# Bias-energy window for a required selectivity: HfO2 over silicon in BCl3 plasma

**1. "Film and stop layer."** The film (index f) is a model HfO2 layer and the stop layer (index m) is model silicon. Both face the same BCl3 plasma with ion flux $J$ and ion impact energy $E$. The feed gas, the neutral fluxes and the surface temperature are held fixed, so the yield parameters are constants. Energies are in eV, and $x=\sqrt E$ is in eV$^{1/2}$. The yields are

$$Y_f=A_f(\sqrt E-\sqrt{E_f}),\qquad Y_m=A_m(\sqrt E-\sqrt{E_m}),\qquad E_f<E_m .$$

Each yield is zero at and below its threshold. This premise excludes both etching without ion impact and net deposition.

The model uses these assumed parameters:

- film: $A_f=$ 0.12 eV$^{-1/2}$, $E_f=$ 25 eV, atomic density $n_f=$ 84 nm$^{-3}$;
- stop layer: $A_m=$ 0.05 eV$^{-1/2}$, $E_m=$ 50 eV, atomic density $n_m=$ 50 nm$^{-3}$;
- ion flux: $J=$ 100 nm$^{-2}$ s$^{-1}$.

The required selectivity is $S=$ 5. It is the least admissible ratio of film etch rate to stop-layer etch rate, both in thickness per time. All numerical results below belong to this model.

**2. "Yield."** A yield here is the number of atoms removed per incident ion, with hafnium and oxygen atoms both counted. The film is taken to lose them in the ratio 1:2. One formula unit removed is therefore three atoms removed.

## The attempt that goes wrong

**3. Wrong attempt: its upper limit is false.**

> Both layers receive the same ion flux. The selectivity is therefore the ratio of the yields, and the requirement reads
>
> $$\frac{Y_f}{Y_m}\ge S. \tag{W}$$
>
> Above $E_m$ this gives $A_f(x-\sqrt{E_f})\ge S A_m(x-\sqrt{E_m})$. For $S>A_f/A_m$ it follows that
>
> $$\sqrt E\le\frac{S A_m\sqrt{E_m}-A_f\sqrt{E_f}}{S A_m-A_f}.$$
>
> With the parameters of the model, the highest admissible ion energy is 80.7 eV.

**4. The symptom: the answer depends on how the film is counted.** Count the film in formula units instead of atoms. Each ion then removes one third as many units, so $A_f$ becomes 0.0400 eV$^{-1/2}$. The density of units also falls to one third, 28 nm$^{-3}$. The plasma, the layers and the thickness removed per second are unchanged.

The attempt contains $A_f$ but not $n_f$, so its limit moves from 80.7 eV to 55.7 eV. A limit on the ion energy cannot depend on the name given to the removed unit. Some quantity that compensates the recount is missing.

**5. The faulty line is (W).** A yield ratio compares numbers of atoms, while the required selectivity compares thicknesses. The step from one to the other needs the volume that an atom occupies in each layer. Equal ion fluxes cancel from the ratio, but unequal atomic densities do not. The algebra after (W) follows from (W), so the repair starts at that line.

## The mended derivation

**6. From atoms to thickness.** During a time $dt$, an area $a$ receives $Ja\,dt$ ions and loses $YJa\,dt$ atoms. If the surface recedes by $dz$, the removed volume $a\,dz$ contained $na\,dz$ atoms. Equating the two numbers gives the etch rate

$$R=\frac{dz}{dt}=\frac{JY}{n}.$$

The ratio of the two rates is the selectivity at energy $E$:

$$\Sigma(E)=\frac{R_f}{R_m}=\rho\,\frac{Y_f}{Y_m},\qquad \rho=\frac{n_m}{n_f}.$$

The stop-layer density stands in the numerator, because a denser stop layer recedes more slowly at a given yield. In the model $\rho=$ 0.595.

**7. Why the requirement is written as a product.** At or below $E_m$ the stop layer has zero rate, and the quotient $R_f/R_m$ is undefined or unbounded. The form

$$R_f>0,\qquad R_f\ge S R_m$$

covers all energies. The first condition says that the film etches, which means $E>E_f$. The second then splits into two ranges.

- For $E_f<E\le E_m$, $R_m=0$ and $R_f>0$. Both conditions hold for every finite $S$.
- For $E>E_m$, both yields are positive, and the second condition becomes $\rho A_f(x-\sqrt{E_f})\ge S A_m(x-\sqrt{E_m})$.

**8. The sign of the divisor.** Collecting the terms in $x$ gives

$$(S A_m-\rho A_f)\,x\le S A_m\sqrt{E_m}-\rho A_f\sqrt{E_f}.$$

If $S>\rho A_f/A_m$, the bracket is positive and division keeps the direction of the inequality:

$$\boxed{\;E_f<E,\qquad \sqrt E\le x_{\max}=\frac{S A_m\sqrt{E_m}-\rho A_f\sqrt{E_f}}{S A_m-\rho A_f}\;}$$

If $S\le\rho A_f/A_m$, there is no upper limit. To see this, note that $x-\sqrt{E_f}>x-\sqrt{E_m}>0$ above $E_m$. Multiplying the left side by $\rho A_f$ and the right side by the no larger number $SA_m$ preserves the inequality, so the requirement holds at every such energy.

For equal atomic densities $\rho=1$, and the boxed condition takes the form that the wrong attempt reached.

**9. Why the two ranges join into one window.** Subtracting $\sqrt{E_m}$ from the limit gives

$$x_{\max}-\sqrt{E_m}=\frac{\rho A_f(\sqrt{E_m}-\sqrt{E_f})}{S A_m-\rho A_f}>0 .$$

The upper edge therefore lies above the stop-layer threshold. The range up to $E_m$ and the range from $E_m$ to the edge meet without a gap. Since $x_{\max}$ is positive, squaring it is allowed and gives $E_{\max}=x_{\max}^2$. In the model the window is

$$E_f<E\le E_{\max},$$

with $E_f=$ 25 eV and $E_{\max}=$ 62.4 eV.

**10. The recount now leaves the answer alone.** Counting formula units divides $A_f$ by three and multiplies $\rho$ by three. The product $\rho A_f$ stays the same, and $x_{\max}$ depends on the film amplitude and the densities through this product.

| Film counted in | Limit without $\rho$ (eV) | Limit with $\rho$ (eV) |
|---|---:|---:|
| atoms | 80.7 | 62.4 |
| formula units | 55.7 | 62.4 |

**11. What the two extremes of $S$ mean.** Above $E_m$ the selectivity falls as the energy rises:

$$\frac{d\Sigma}{dx}=-\frac{\rho A_f}{A_m}\,\frac{\sqrt{E_m}-\sqrt{E_f}}{(x-\sqrt{E_m})^2}<0,\qquad \lim_{x\to\infty}\Sigma=\frac{\rho A_f}{A_m}.$$

A requirement above this limiting value is met up to one energy and violated beyond it. As $S\to\infty$, the upper edge approaches $E_m$. As $S$ approaches $\rho A_f/A_m$ from above, the edge grows without bound. The condition on $S$ thus marks the selectivity that remains at high energy within the yield law.

The selectivity $\Sigma$ falls to the required $S=$ 5 at 62.4 eV, whereas the yield ratio $Y_f/Y_m$ comes down to the same value only at 80.7 eV. Both ratios are plotted against the ion energy above $E_m$, with the model's parameters held fixed at $A_f=$ 0.12 eV$^{-1/2}$, $A_m=$ 0.05 eV$^{-1/2}$, $E_f=$ 25 eV, $E_m=$ 50 eV and $\rho=$ 0.595.

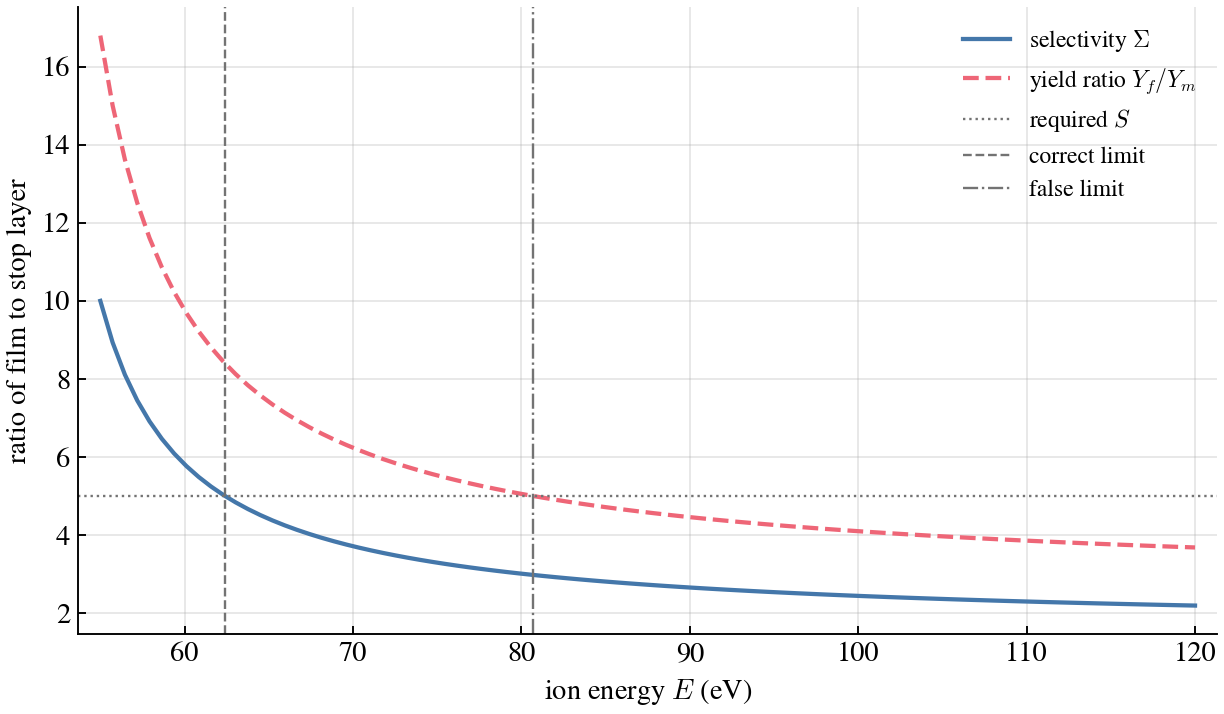

## The size of the error

**12. Energy and selectivity.** The omission raises the limit from 62.4 eV to 80.7 eV, an excess of 18.3 eV or 29.3 %. At the false limit the yield ratio equals $S$, so the actual selectivity is

$$\Sigma(E_{\text{false}})=\rho S .$$

Its value is 2.98, against the required 5. The rates confirm this: the film recedes at 0.569 nm/s and the stop layer at 0.191 nm/s.

**13. Silicon lost in the overetch.** Let a uniform film of thickness $h=$ 4 nm clear everywhere at the same moment. The same plasma then stays on for a fraction $\varphi$ of the clearing time, here 50 %. The clearing time is $h/R_f$, so the stop layer loses

$$\Delta z=R_m\,\varphi\,\frac{h}{R_f}=\frac{\varphi h}{\Sigma}.$$

At the correct limit the loss is 0.400 nm. At the false limit it is 0.672 nm, larger by the factor $1/\rho=$ 1.68.

**14. The direction of the error.** Write $q=\rho A_f$ and regard $x_{\max}$ as a function of $q<SA_m$. Then

$$\frac{dx_{\max}}{dq}=\frac{S A_m(\sqrt{E_m}-\sqrt{E_f})}{(S A_m-q)^2}>0 .$$

The attempt replaces $\rho A_f$ by $A_f$. If both values lie below $SA_m$, its limit is too high for $\rho<1$ and too low for $\rho>1$. This explains the two rows of the table. Counted in atoms, the film is denser than the stop layer, and the false window admits energies that violate the requirement. Counted in formula units, the film is less dense, and the false window excludes energies that satisfy it.

The difference between the false and the correct limit is

$$x_{\text{false}}-x_{\max}=\frac{S A_m A_f(1-\rho)(\sqrt{E_m}-\sqrt{E_f})}{(S A_m-A_f)(S A_m-\rho A_f)} .$$

**15. A limit can vanish altogether.** The omission also alters the test for whether an upper limit exists. The attempt compares $S$ with $A_f/A_m=$ 2.40, whereas the correct comparison is with $\rho A_f/A_m=$ 1.43. For a lower requirement $S=$ 2, which lies between these values, the attempt's inequality (W) holds at every energy above $E_m$ and sets no upper limit. The mended condition sets one at 150 eV.

## Comments on using the result

**16. "Density" means number density.** A ratio of mass densities does not repair the attempt. If $m_u$ is the mass of a formula unit and $\nu$ the number of its atoms, the mass density is $n m_u/\nu$. The masses differ between the layers and do not cancel.

With atomic masses of 178.49 amu for Hf, 15.999 amu for O and 28.085 amu for Si, the model layers have mass densities of 9.79 g/cm³ (film) and 2.33 g/cm³ (stop layer). Their ratio, stop layer over film, is 0.238, while $\rho=$ 0.595. Putting the mass-density ratio in place of $\rho$ would give a limit of 53.9 eV instead of 62.4 eV.

**17. When the density ratio must not be inserted again.** Suppose the etch rates themselves are given as

$$R_f=B_f(\sqrt E-\sqrt{E_f}),\qquad R_m=B_m(\sqrt E-\sqrt{E_m}).$$

Comparison with comment 6 gives $B=JA/n$, so the densities are already contained in the coefficients. The upper edge becomes

$$x_{\max}=\frac{S B_m\sqrt{E_m}-B_f\sqrt{E_f}}{S B_m-B_f}.$$

In the model $B_f=$ 0.143 and $B_m=$ 0.100, both in nm s$^{-1}$ eV$^{-1/2}$. They reproduce the limit of 62.4 eV. A further factor $\rho$ would count the densities twice.

**18. The fastest admissible etch.** The film rate rises with $E$ above $E_f$, so its largest value within the window belongs to the upper edge. Substituting $x_{\max}$ into the rate gives

$$R_{f,\max}=\frac{J A_f}{n_f}\,\frac{S A_m(\sqrt{E_m}-\sqrt{E_f})}{S A_m-\rho A_f}.$$

In the model this is 0.414 nm/s. A stricter requirement lowers it: the fraction $SA_m/(SA_m-\rho A_f)$ equals $1+\rho A_f/(SA_m-\rho A_f)$, which falls as $S$ rises.

**19. Ions with a spread of energies.** For several ion energies, each rate is the flux-weighted sum of the rates at those energies. If no ion exceeds $E_{\max}$ and part of the flux lies above $E_f$, the requirement holds. Each energy contributes $R_f-SR_m\ge0$, ions at or below $E_f$ contribute zero to both rates, and the film rate is positive.

A mean energy inside the window does not suffice. Let half of the ions arrive with 20 eV and half with 100 eV. Their mean energy is 60 eV, below $E_{\max}$. The slower ions etch neither layer, so the selectivity is that of the faster ions, 2.44, which is below the required 5.

**20. From ion energy to bias.** Let singly charged positive ions start at rest at the plasma potential $V_p$ and cross a steady sheath without collisions. With the surface at potential $V_b$ and $e$ the elementary charge, they arrive with

$$E=e(V_p-V_b).$$

Both potentials are measured from ground. The window for a negative bias is therefore

$$\frac{E_f}{e}-V_p<-V_b\le\frac{E_{\max}}{e}-V_p .$$

For an assumed plasma potential of 15 V, $-V_b$ must exceed 10 V and must not exceed 47.4 V. The false energy limit would place the upper bound at 65.7 V. The error in volts equals the error in electronvolts divided by $e$, because the plasma potential shifts both upper bounds equally.